# Spurious rotation frequencies from a small angular-grid error

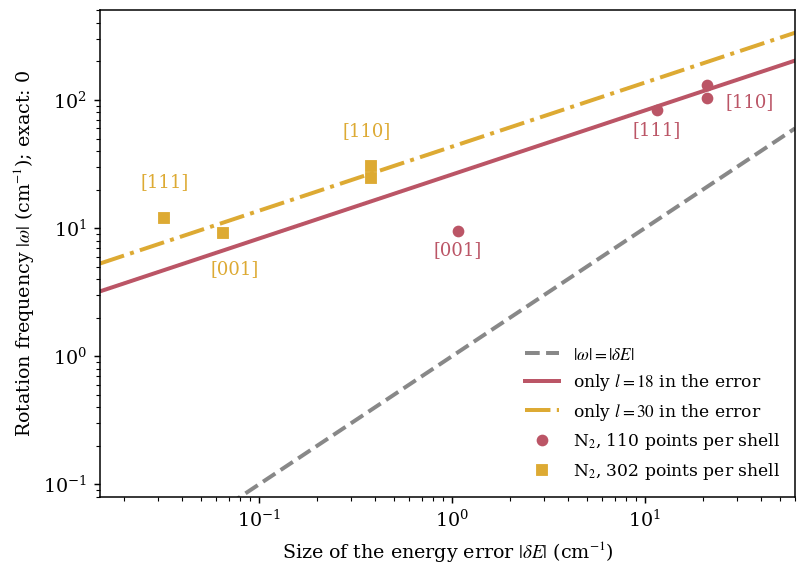

Rotating N₂ at fixed bond length should cost no energy. In exchange-only LDA, a Lebedev grid fixed in space adds an error $\delta E(\mathbf n)$ that depends on the bond direction $\mathbf n$.

**Derivation.** Suppose $\delta E$ contains one harmonic degree $l$. On the unit sphere,

$$\nabla^2\delta E=-l(l+1)\,\delta E .$$

At a stationary direction the left side is the sum of two curvatures, so their mean has size $h=l(l+1)|\delta E|/2$. With moment of inertia $I$, $\hbar=1$ and $B=1/2I=2.007$ cm⁻¹,

$$|\omega|=\sqrt{h/I}=\sqrt{l(l+1)\,B\,|\delta E|}.$$

Thus $|\omega|>|\delta E|$ whenever $0<|\delta E|<l(l+1)B$, about 690 cm⁻¹ for $l=18$, far beyond the right edge.

**Test.** The lines use the first degree each grid misses. Both [110] pairs, computed at fixed density, straddle their line: unequal curvatures about the predicted mean. Follow them from red to yellow: the energy error drops more than fiftyfold, the frequency only about fourfold. Compare the yellow pair's two coordinates: the energy error is negligible, the false frequency is not.

Red [001] falls well below its line. There several degrees nearly cancel in the curvature, and the value also depends on the 50-point radial grid.

For $l=30$ alone, $|\omega|<1$ cm⁻¹ requires $|\delta E|<5.4\times10^{-4}$ cm⁻¹.